# Margin comments on channel-crack velocity and film thickness

**On the claim.** A long channel crack runs through a tensile film of thickness $h$ on a thick substrate. At fixed film stress $\sigma$, temperature $T$, environment and elastic mismatch, and well above the threshold for growth, its velocity $v$ obeys

$$\frac{d\ln v}{dh}=\frac{Z\sigma^2}{2Nk_BT\,E'} .$$

Here $E'=E/(1-\nu^2)$ is the plane-strain modulus of the film, with $E$ its Young's modulus and $\nu$ its Poisson ratio. $N$ is the number of bonds cut per unit crack area, $k_B$ is Boltzmann's constant, and $Z$ is a dimensionless number defined below. The comments derive the energy release rate first, then the kinetics, then the slope.

**On the mechanical premises.**

- The film is linear elastic and isotropic. Before cracking it carries a uniform equibiaxial tension $\sigma$.
- The substrate is a linear elastic half-space, bonded to the film.
- The crack cuts the film from its free surface to the interface. It neither enters the substrate nor runs along the interface.
- The channel is long compared with $h$, and its front moves without change of shape.
- No external load does work during growth.

Let $x$ be normal to the crack plane, $y$ the height above the interface, and $z$ the direction of growth.

## The energy release rate

**On "steady state".** When the front advances by $da$, the region around the front is carried along unchanged. The net effect is that a slice of length $da$ far ahead, uncracked, is replaced by a slice of length $da$ far behind, fully cracked. Let $U$ be the elastic energy lost per unit length in $z$ when an uncracked cross-section becomes a cracked one. The energy released is $U\,da$ and the new crack area is $h\,da$, so

$$G=\frac{U}{h}.$$

The shape of the front has dropped out. This $G$ is the average of the local release rate over the film thickness, because the local rates, weighted by the area swept at each height, must add up to $U\,da$.

**On the factor one half in $U$.** Cut the film far behind the front, but first hold the two faces together with the traction $\sigma$ that acted there before the cut. Then reduce this traction to $(1-s)\sigma$, with $s$ rising from 0 to 1. The body is linear, so the opening grows as $s\,\delta(y)$, where $\delta(y)$ is the final opening. The energy given up per unit area of the cut is

$$\int_0^1(1-s)\,\sigma\,\delta(y)\,ds=\tfrac12\,\sigma\,\delta(y).$$

Integration over the height gives

$$U=\tfrac12\,\sigma\int_0^h\delta(y)\,dy .$$

The stress component along $z$ does not contribute. Far behind the front the displacements caused by cracking do not depend on $z$, so they produce no strain along $z$ on which that component could do work.

**On why one power of $h$ appears.** The opening is proportional to $\sigma$. The half-space has no length of its own, so $h$ is the one length in the cross-section. Collect the dimensionless elastic data in a list $m$: the film's Poisson ratio, the substrate stiffnesses divided by $E'$, and the orientation of the substrate crystal relative to the crack. Dimensional analysis then leaves

$$\delta(y)=\frac{\sigma h}{E'}\,f(\eta;m),\qquad \eta=\frac yh .$$

Insert this into $U$, with $dy=h\,d\eta$:

$$U=\frac{\sigma^2h^2}{E'}\;\frac12\int_0^1 f(\eta;m)\,d\eta .$$

Division by $h$ gives

$$G=\frac{Z\sigma^2h}{E'},\qquad Z(m)=\frac12\int_0^1 f(\eta;m)\,d\eta .$$

One factor $h$ in $U$ comes from the size of the opening and the other from the height over which it extends. The crack area removes one of them. "Fixed elastic mismatch" means fixed $m$, and this makes $Z$ independent of $h$.

**On checking the factor in $Z$.** A related geometry can be solved in closed form. Let the stressed layer be buried in an unstressed, unbounded body of the same elastic material, and let the crack span the layer. The plane-strain opening of a line crack of width $h$ under uniform face traction $\sigma$ is

$$\delta(y)=\frac{4\sigma}{E'}\sqrt{y(h-y)} .$$

Thus $f=4\sqrt{\eta(1-\eta)}$. The integral of $\sqrt{\eta(1-\eta)}$ from 0 to 1 is the area of a half-disc of radius $1/2$, which is $\pi/8$. Hence $Z=\pi/4$ for this geometry.

A second route grows the line crack from zero half-width $a$ to $h/2$. Each of its two edges releases $\pi\sigma^2a/E'$ per unit area, so

$$\frac1h\int_0^{h/2}\frac{2\pi\sigma^2a}{E'}\,da=\frac{\pi}{4}\,\frac{\sigma^2h}{E'} .$$

The two routes agree, which confirms the factor one half in the definition of $Z$. A surface film has its own $f$, and therefore its own $Z$.

**On the choice of modulus.** The value of $Z$ belongs to the modulus written beside it. If the biaxial modulus $M=E/(1-\nu)$ is used instead of $E'$, the same $G$ requires

$$Z_M=Z\,\frac{M}{E'}=Z(1+\nu).$$

Taking $Z$ from one convention and the modulus from the other puts a false factor $1+\nu$, or its inverse, into the slope.

## The kinetic law

**On the kinetic premises.** The front advances by thermally activated bond-breaking steps, and the reverse steps heal bonds. Each step changes the crack area by $1/N$ and moves the front locally by a length $b$. The thickness-averaged $G$ drives every step. Let $G_0$ be the reversible work per unit crack area needed to separate the film in the given environment. The free energy released by one forward step is then

$$D=\frac{G-G_0}{N}.$$

Both $G$ and $N$ refer to crack area, which is counted once although a crack has two faces.

**On the 2 in $2Nk_BT$.** Let $Q$ be the barrier at $G=G_0$, where forward and backward steps balance. Detailed balance requires the backward barrier to exceed the forward one by $D$. The further premise is a symmetric barrier: the drive lowers the forward barrier by $D/2$ and raises the backward barrier by $D/2$. With an attempt rate $r_0$ common to both directions,

$$v=b\,r_0\left[e^{-(Q-D/2)/k_BT}-e^{-(Q+D/2)/k_BT}\right].$$

Set $v_0=b\,r_0\,e^{-Q/k_BT}$ and

$$X=\frac{D}{2k_BT}=\frac{G-G_0}{2Nk_BT}.$$

Then

$$v=2v_0\sinh X .$$

The 2 in the denominator of $X$ comes from the equal division of the drive between the two barriers. It does not count the two crack faces. If the forward barrier were lowered by $\lambda D$ instead, the forward term would vary as $\exp[\lambda(G-G_0)/(Nk_BT)]$, which returns the present form at $\lambda=1/2$.

**On replacing the sinh by an exponential.** Write

$$2\sinh X=e^{X}\left(1-e^{-2X}\right).$$

For $e^{-2X}\ll1$ the backward steps drop out, and

$$v\simeq v_0\,e^{-G_0/(2Nk_BT)}\,e^{G/(2Nk_BT)} .$$

This is the meaning of "$v$ is proportional to $\exp[G/(2Nk_BT)]$". The threshold $G_0$ sits in the prefactor. It shifts the line of $\ln v$ against $G$ without changing its slope.

## The slope

**On differentiating.** Hold $\sigma$, $m$, $E'$, $T$, $N$, $G_0$ and $v_0$ fixed while $h$ varies. Then $dG/dh=Z\sigma^2/E'$, and the full rate law gives, for $X>0$,

$$\frac{d\ln v}{dh}=\coth X\,\frac{dX}{dh}=\frac{Z\sigma^2}{2Nk_BT\,E'}\,\coth X .$$

Since

$$\coth X-1=\frac{2}{e^{2X}-1},$$

the factor $\coth X$ tends to 1 as the drive grows, and the claimed slope follows:

$$\boxed{\;S\equiv\frac{d\ln v}{dh}=\frac{Z\sigma^2}{2Nk_BT\,E'}\;}$$

This slope does not depend on $h$. Integration between two thicknesses therefore gives

$$\frac{v(h_2)}{v(h_1)}=e^{S(h_2-h_1)},$$

and the added thickness that multiplies the velocity by ten is

$$\Delta h_{10}=\frac{\ln10}{S}=\frac{2\ln10\;Nk_BT\,E'}{Z\sigma^2}.$$

The velocity ratio depends on the difference of the thicknesses, not on their quotient. Doubling the stress multiplies $S$ by four and divides $\Delta h_{10}$ by four.

**On "at fixed stress".** Suppose that a series of films has $\sigma$ and $Z$ that vary with thickness, with local exponents $p=d\ln\sigma/d\ln h$ and $q=d\ln Z/d\ln h$. The product rule applied to $G=Z\sigma^2h/E'$ gives, in the exponential regime,

$$\frac{d\ln v}{dh}=\frac{Z\sigma^2}{2Nk_BT\,E'}\,(1+2p+q).$$

The stated result is the case $p=q=0$. For $p=-1/2$ and $q=0$ the slope vanishes, because $G$ is then the same at every thickness. A slope measured on films of unequal stress thus mixes the effect of thickness with that of stress.

**On the threshold thickness.** Forward growth needs $G>G_0$, hence $h>h_0$ with

$$h_0=\frac{G_0E'}{Z\sigma^2}.$$

Substitution into the definition of $X$ gives $X=S(h-h_0)$. The exponential regime is therefore reached when $h$ exceeds $h_0$ by several times $1/S$.

## Numerical illustration: a silsesquioxide film on silicon

Consider a model spin-on silsesquioxide film on a silicon wafer at 295 K. The assumed film parameters are a stress $\sigma$ of 60 MPa, a modulus $E'$ of 5 GPa, a bond density $N$ of 5 nm⁻² and a threshold $G_0$ of 0.4 J/m². The silicon enters through the elastic mismatch, represented by an assumed $Z$ of 1.3. Compare films 1000 nm and 1200 nm thick.

The energy scale of the kinetics is $2Nk_BT$ = 0.0407 J/m². The release rates of the two films are 0.936 J/m² and 1.12 J/m². The threshold thickness is 427 nm, so both films lie above it.

How far above the threshold thickness must a film lie before the exponential form holds? The plot compares it with the full rate law, as $v/v_0$ against $h$, at fixed $T$ = 295 K, $\sigma$ = 60 MPa, $E'$ = 5 GPa, $N$ = 5 nm⁻², $G_0$ = 0.4 J/m² and $Z$ = 1.3. Near $h_0$ the full law drops steeply below the straight exponential line, but at 514 nm, a distance $2/S$ above the threshold, it is only 1.8 % lower.

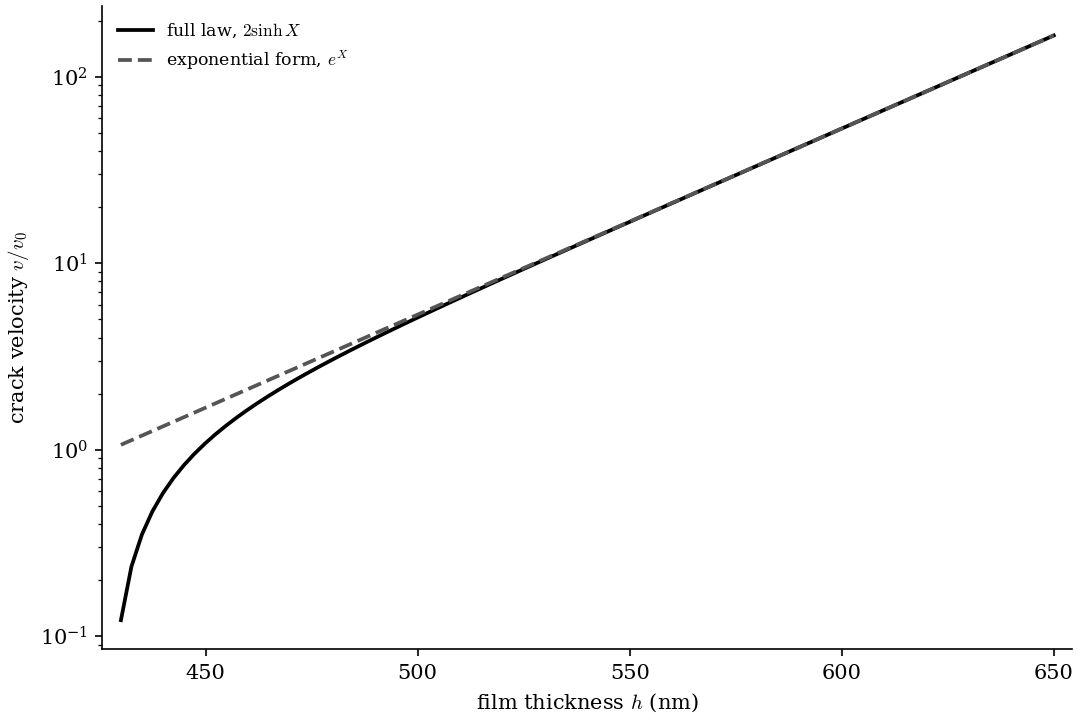

For the thinner film $X$ is 13.2. The relative correction $\coth X-1$ to the slope is then 7.4 × 10⁻¹², and it is smaller still for the thicker film. The exponential form therefore applies to both, and the slope is

$S$ = 0.0230 nm⁻¹.

The velocity rises tenfold for each 100 nm of added thickness. From the thinner film to the thicker one, the thickness grows by a factor of 1.20 and the crack velocity by a factor of 99.1.